\section*{Question}

Electrons in a metal couple to phonons of frequency $\Omega$. Let $\Gamma_0$ be the bare electron--phonon vertex and $\Gamma_1$ its first correction, in which one phonon line bridges the vertex. Show that for a momentum transfer $q$ of the order of the Fermi wave number $k_F$ the ratio $\Gamma_1/\Gamma_0$ is of order $\lambda\Omega/E_F$ (Migdal's theorem). Express the result through the ratio of the electron mass $m$ to the ion mass $M$, show what happens when $v_Fq\gg|\omega|$ fails or the Fermi surface is nested, and evaluate the result for a line of lead.

\section*{Premises and conventions}

Units with $\hbar=1$ are used until the numerical part. The temperature is zero, and all external frequencies lie on the imaginary axis. The electrons have the isotropic parabolic band
\begin{equation}
\xi_{\mathbf p}=\frac{p^2}{2m}-E_F,\qquad E_F=\frac{k_F^2}{2m},\qquad v_F=\frac{k_F}{m},
\end{equation}
with the density of states per spin and volume $N=mk_F/(2\pi^2)$ at the Fermi energy. All phonons have the same frequency $\Omega$, and the coupling $g$ does not depend on momentum. In the volume $V$,
\begin{equation}
H_{\rm int}=\frac{g}{\sqrt V}\sum_{\mathbf k,\mathbf q,\sigma}c^\dagger_{\mathbf k+\mathbf q,\sigma}c_{\mathbf k,\sigma}\left(b_{\mathbf q}+b^\dagger_{-\mathbf q}\right).
\end{equation}
The bare propagators and the dimensionless coupling are
\begin{equation}
G(\mathbf p,i\nu)=\frac{1}{i\nu-\xi_{\mathbf p}},\qquad
D(i\nu)=-\frac{2\Omega}{\nu^2+\Omega^2},\qquad
\lambda=\frac{2Ng^2}{\Omega}.
\end{equation}
The incoming electron has frequency $\varepsilon$. The vertex transfers the momentum $\mathbf q$ and the frequency $\omega$. The premises on the transfer are
\begin{equation}
0<q<2k_F,\qquad |\omega|\le v_Fq .
\end{equation}

\section*{Step 1: the diagram}

In the expansion of $e^{-S}$, where $S$ is the action, each vertex gives $-g$, each electron line $-G$ and each phonon line $-D$. The correction has two more vertices, two more electron lines and one more phonon line than the bare vertex. It has no closed electron loop, hence no further sign and no spin sum, and the $3!$ orderings of its vertices cancel the $1/3!$ of the expansion. Therefore
\begin{equation}
\Lambda\equiv\frac{\Gamma_1}{\Gamma_0}=-g^2\int\frac{d\nu}{2\pi}\,D(i\varepsilon-i\nu)\,P(\nu,\nu'),\qquad \nu'=\nu+\omega,
\end{equation}
\begin{equation}
P(\nu,\nu')=\int\frac{d^3p}{(2\pi)^3}\,G(\mathbf p,i\nu)\,G(\mathbf p+\mathbf q,i\nu').
\end{equation}
The momentum of the incoming electron has dropped out, because neither $g$ nor $\Omega$ depends on momentum. Inserting $D$ and $g^2=\lambda\Omega/(2N)$ gives
\begin{equation}
\Lambda=\lambda\int\frac{d\nu}{2\pi}\,\frac{\Omega^2}{(\nu-\varepsilon)^2+\Omega^2}\,\frac{P(\nu,\nu')}{N}.
\end{equation}
The phonon line thus supplies a Lorentzian weight of width $\Omega$, whose integral is
\begin{equation}
\int\frac{d\nu}{2\pi}\,\frac{\Omega^2}{(\nu-\varepsilon)^2+\Omega^2}=\frac{\Omega}{2}.
\end{equation}
It remains to show that $P/N$ is of order $1/E_F$.

\section*{Step 2: the momentum integral in closed form}

Define $s_\nu$ as the square root with positive real part of
\begin{equation}
s_\nu^2=-k_F^2-2im\nu=k_F^2\left(-1-\frac{i\nu}{E_F}\right).
\end{equation}
Then $G(\mathbf p,i\nu)=-2m/(p^2+s_\nu^2)$. Since $1/(p^2+s^2)$ is the Fourier transform of $e^{-sr}/(4\pi r)$ for $\mathrm{Re}\,s>0$, the propagator in real space is
\begin{equation}
G(r,i\nu)=-\frac{m}{2\pi r}\,e^{-s_\nu r}.
\end{equation}
By the convolution theorem $P$ is the Fourier transform of a product of two such functions. The angular integral of $e^{-i\mathbf q\cdot\mathbf r}$ is $4\pi\sin(qr)/(qr)$, so with $s=s_\nu+s_{\nu'}$
\begin{equation}
P=\frac{m^2}{\pi q}\int_0^\infty dr\,\frac{\sin qr}{r}\,e^{-sr}=\frac{m^2}{\pi q}\arctan\frac{q}{s}.
\end{equation}
The last equality holds because both sides vanish at $q=0$ when the prefactor is removed, and the derivative of the integral with respect to $q$ is
\begin{equation}
\int_0^\infty dr\,\cos(qr)\,e^{-sr}=\frac{s}{s^2+q^2}.
\end{equation}
Dividing by $N$ and using $m=k_F^2/(2E_F)$,
\begin{equation}
\frac{P}{N}=\frac{\pi k_F}{qE_F}\,A,\qquad A=\arctan\frac{q}{s}.
\end{equation}
The factor $1/E_F$ is now explicit. The next step bounds $A$.

\section*{Step 3: a bound on $A$ for every loop frequency}

Write $s_\nu=b-i\,\mathrm{sgn}(\nu)\,a$ with $a,b>0$ for $\nu\neq0$. Comparing real and imaginary parts of $s_\nu^2$,
\begin{equation}
a^2=k_F^2+b^2,\qquad ab=m|\nu| .
\end{equation}
Hence $a\ge k_F$ and $b\le|\nu|/v_F$. Let $a',b'$ belong to $\nu'$, and write $s=B-iX$ with
\begin{equation}
B=b+b'>0,\qquad X=\mathrm{sgn}(\nu)\,a+\mathrm{sgn}(\nu')\,a'.
\end{equation}
From $\arctan(q/s)=\frac{1}{2i}\ln\frac{s+iq}{s-iq}$ follow
\begin{equation}
\mathrm{Re}\,A=\frac12\left[\arctan\frac{q-X}{B}+\arctan\frac{q+X}{B}\right],
\end{equation}
\begin{equation}
\mathrm{Im}\,A=\frac14\ln\frac{B^2+(X+q)^2}{B^2+(X-q)^2}.
\end{equation}

\textbf{Real part.} The numbers $s+iq$ and $s-iq$ both lie in the right half-plane, and the first has the larger argument. The two arguments differ by less than $\pi$, so $0<\mathrm{Re}\,A<\pi/2$.

\textbf{Imaginary part, $\nu$ and $\nu'$ of equal sign.} Here $|X|=a+a'\ge2k_F>q$. At fixed $X$ the modulus of the logarithm falls as $B$ grows, so its value at $B=0$ is an upper bound:
\begin{equation}
|\mathrm{Im}\,A|\le\mathrm{artanh}\frac{q}{|X|}\le\mathrm{artanh}\frac{q}{2k_F}.
\end{equation}

\textbf{Imaginary part, $\nu$ and $\nu'$ of opposite sign.} Now $|\nu|+|\nu'|=|\omega|$, so that $b$ and $b'$ are at most $|\omega|/v_F\le q$. Also $|X|=|a-a'|$ is at most the larger of $a-k_F$ and $a'-k_F$. Since
\begin{equation}
a-k_F=\frac{b^2}{a+k_F}\le\frac{q^2}{2k_F},
\end{equation}
and likewise for $a'$, it follows that $|X|/q\le q/(2k_F)<1$. Setting $B=0$ again gives an upper bound,
\begin{equation}
|\mathrm{Im}\,A|\le\mathrm{artanh}\frac{|X|}{q}\le\mathrm{artanh}\frac{q}{2k_F}.
\end{equation}
Both cases give the same bound. The isolated points $\nu=0$ and $\nu'=0$ do not affect the frequency integral.

\section*{Step 4: Migdal's theorem}

Taking the modulus under the frequency integral, with the weight $\Omega/2$ of Step 1 and the bounds of Step 3, yields
\begin{equation}
\boxed{\;\left|\frac{\Gamma_1}{\Gamma_0}\right|\le\lambda\,\frac{\Omega}{E_F}\,C\!\left(\frac{q}{k_F}\right),\qquad
C(x)=\frac{\pi}{2x}\sqrt{\frac{\pi^2}{4}+\mathrm{artanh}^2\frac{x}{2}}\;}
\end{equation}
for every $\varepsilon$, every $|\omega|\le v_Fq$ and every $0<q<2k_F$. At a fixed ratio $q/k_F$ in this range, $C$ is a fixed number, and the correction is at most of order $\lambda\Omega/E_F$.

The size has a simple reading. The phonon line contributes the frequency range $\Omega$. If $\mathbf p$ lies on the Fermi surface and makes the angle $\theta$ with $\mathbf q$, then $\xi_{\mathbf p+\mathbf q}=v_Fq\cos\theta+q^2/(2m)$. For $q$ of order $k_F$ this energy has the scale $E_F$, apart from a strip of angles around its zero. The closed form of $P$ includes that strip, and with the bounds of Step 3 it makes $P/N$ at most of order $1/E_F$.

\section*{Step 5: the correction is of this order, not merely below it}

Let $\Omega/E_F\to0$ at fixed $\varepsilon/\Omega$, $\omega/\Omega$ and $q/k_F$, with $\omega>0$. At fixed $\nu/\Omega$ one has $s_\nu\to-i\,\mathrm{sgn}(\nu)\,k_F$, and therefore
\begin{equation}
A\to
\begin{cases}
\pi/2, & -\omega<\nu<0,\\
+i\,\mathrm{artanh}(q/2k_F), & \nu>0,\\
-i\,\mathrm{artanh}(q/2k_F), & \nu<-\omega .
\end{cases}
\end{equation}
The bound of Step 3 times the Lorentzian is an integrable majorant, so the limit may be taken under the integral. With
\begin{equation}
\alpha=\arctan\frac{\varepsilon}{\Omega},\qquad \alpha'=\arctan\frac{\varepsilon+\omega}{\Omega},
\end{equation}
the integrals of $\Omega/[(\nu-\varepsilon)^2+\Omega^2]$ over the three ranges are $\alpha'-\alpha$, $\pi/2+\alpha$ and $\pi/2-\alpha'$. Hence
\begin{equation}
\frac{E_F}{\lambda\Omega}\,\Lambda\;\to\;\frac{k_F}{2q}\left[\frac{\pi}{2}(\alpha'-\alpha)+i(\alpha'+\alpha)\,\mathrm{artanh}\frac{q}{2k_F}\right].
\end{equation}
For $\omega>0$ the real part is positive. The order $\lambda\Omega/E_F$ is therefore attained.

\section*{Step 6: the mass ratio}

Let each ion be bound by a force constant $K$, so that $\Omega^2=K/M$. Let the coupling be $g=I\sqrt{v_c/(2M\Omega)}$, where $v_c$ is the volume per ion and $I$ the change of electron energy per displacement. Take $K$, $I$, $v_c$ and the electron parameters as independent of $M$. Then
\begin{equation}
\lambda=\frac{2Ng^2}{\Omega}=\frac{Nv_cI^2}{M\Omega^2}=\frac{Nv_cI^2}{K}
\end{equation}
does not depend on $M$. Measuring $K$ in electronic units, $K=\kappa\,k_F^2E_F$ with a dimensionless $\kappa$, gives
\begin{equation}
\frac{\Omega}{E_F}=\sqrt{\frac{\kappa k_F^2}{ME_F}}=\sqrt{2\kappa}\,\sqrt{\frac mM}.
\end{equation}
At fixed $\lambda$, $\kappa$ and $q/k_F$ the vertex correction is thus of order $(m/M)^{1/2}$.

\section*{Step 7: what the two conditions exclude}

\textbf{Small momentum transfer.} Let $q\to0$ at fixed $\omega>0$, which violates $\omega\le v_Fq$. Then $A\to q/s$ and $P/N\to\pi k_F/(E_Fs)$. For frequencies of equal sign $|s|\ge2k_F$, and this part of $P/N$ stays below $\pi/(2E_F)$. For frequencies of opposite sign and $\omega\ll E_F$, Step 3 gives $s\simeq\omega/v_F$, so that with $k_Fv_F=2E_F$
\begin{equation}
\frac PN\simeq\frac{2\pi}{\omega},\qquad
\Lambda\simeq\lambda\,\frac{\Omega}{\omega}\,(\alpha'-\alpha).
\end{equation}
For $\varepsilon=0$ and $\omega=\Omega$ this is $\pi\lambda/4$. The factor $\Omega/E_F$ is gone.

\textbf{Nesting.} Replace the parabolic band by a model in which a fraction $f$ of the states obeys $\xi_{\mathbf p+\mathbf q}=-\xi_{\mathbf p}$, with constant density of states $fN$ and $\xi$ running from $-\infty$ to $\infty$. For this fraction the residue theorem gives
\begin{equation}
\frac{P_f}{N}=f\int_{-\infty}^{\infty}\frac{d\xi}{(i\nu-\xi)(i\nu'+\xi)}=-\frac{2\pi f}{|\nu+\nu'|}
\end{equation}
if $\nu$ and $\nu'$ have equal sign. For opposite signs both poles lie in the same half-plane and the integral vanishes. Choose $\varepsilon=-\omega/2$ with $\omega>0$ and set $x=\nu+\omega/2$. Equal signs mean $|x|>\omega/2$, and $|\nu+\nu'|=2|x|$. The contribution to the vertex is
\begin{equation}
\Lambda_f=-\lambda f\int_{\omega/2}^{\infty}\frac{dx}{x}\,\frac{\Omega^2}{x^2+\Omega^2}=-\frac{\lambda f}{2}\ln\!\left(1+\frac{4\Omega^2}{\omega^2}\right).
\end{equation}
Again no factor $\Omega/E_F$ appears, and the logarithm grows without limit as $\omega\to0$. 

\section*{Step 8: numerical illustration for a line of lead}

The line is modelled as an infinite isotropic metal that obeys the premises above. The phonon energy is set equal to $k_B\Theta_D$ with the Debye temperature $\Theta_D=$ 105 K (compiled value, listed by Wikipedia). The Fermi energy of 9.5 eV and the coupling $\lambda=$ 1.5 are assumed parameters of the model. They give
\begin{itemize}
\item a phonon energy $\hbar\Omega$ of 9.05 meV;
\item a ratio $\hbar\Omega/E_F$ of 9.52 × 10⁻⁴.
\end{itemize}

Take $q=k_F$, $\varepsilon=0$ and $\omega=\Omega$. The condition on the transfer is met, since $\omega/(v_Fq)=\hbar\Omega/(2E_F)=$ 4.76 × 10⁻⁴. With $C(1)=$ 2.61 the theorem gives
\begin{equation}
\left|\frac{\Gamma_1}{\Gamma_0}\right|\le\lambda\,\frac{\hbar\Omega}{E_F}\,C(1),
\end{equation}
which is 0.00373.

For the same transfer $\alpha=0$ and $\alpha'=\pi/4$, and the limiting form of Step 5 becomes
\begin{equation}
\Lambda\simeq\lambda\,\frac{\hbar\Omega}{E_F}\,\frac{\pi}{8}\left[\frac{\pi}{2}+i\,\mathrm{artanh}\frac12\right],
\end{equation}
with the modulus 9.34 × 10⁻⁴. Numerical integration of the frequency integral with the full $A$ of Step 3 gives the modulus 9.36 × 10⁻⁴. The two calculations agree within one percent in both the real and the imaginary part.

The momentum transfer $q/k_F$ is varied in the plot of $|\Gamma_1/\Gamma_0|$, with $\varepsilon=0$, $\omega=\Omega$, $\lambda=$ 1.5 and $\hbar\Omega/E_F=$ 9.52 × 10⁻⁴ held fixed. Far above $v_Fq=\omega$ the full result follows the limiting form of Step 5. Below this mark it levels off towards $\pi\lambda/4=$ 1.18, the value of Step 7 without the factor $\Omega/E_F$, while the limiting form keeps growing.

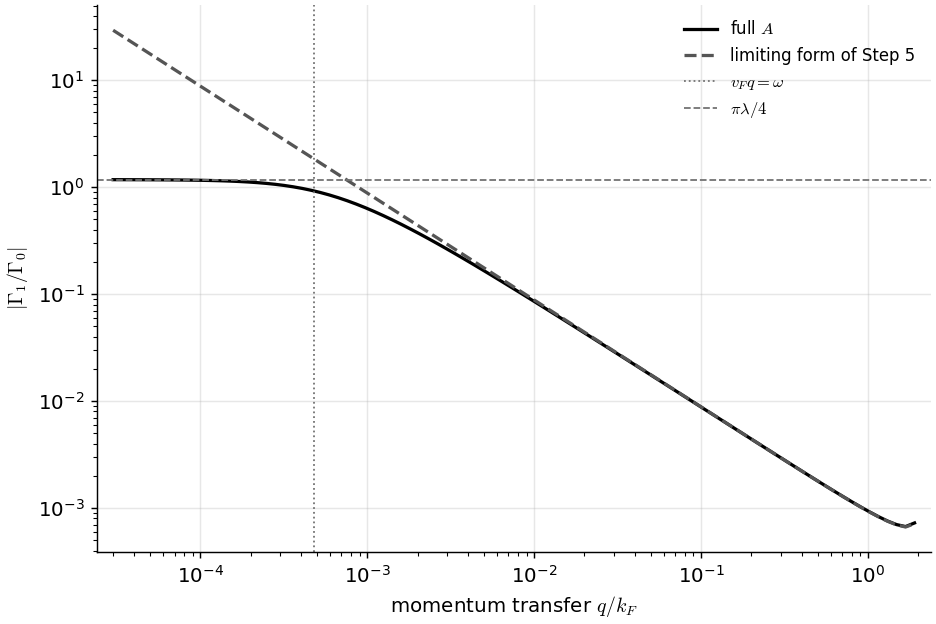

For the mass ratio, the ion mass of 207.2 amu gives $(m/M)^{1/2}=$ 0.00163. The factor $\sqrt{2\kappa}$ that links it to $\hbar\Omega/E_F$ is 0.585.

\textbf{Answer.} In this model of a lead line the first correction changes the electron--phonon vertex at $q=k_F$ by at most 0.373 percent of its bare value.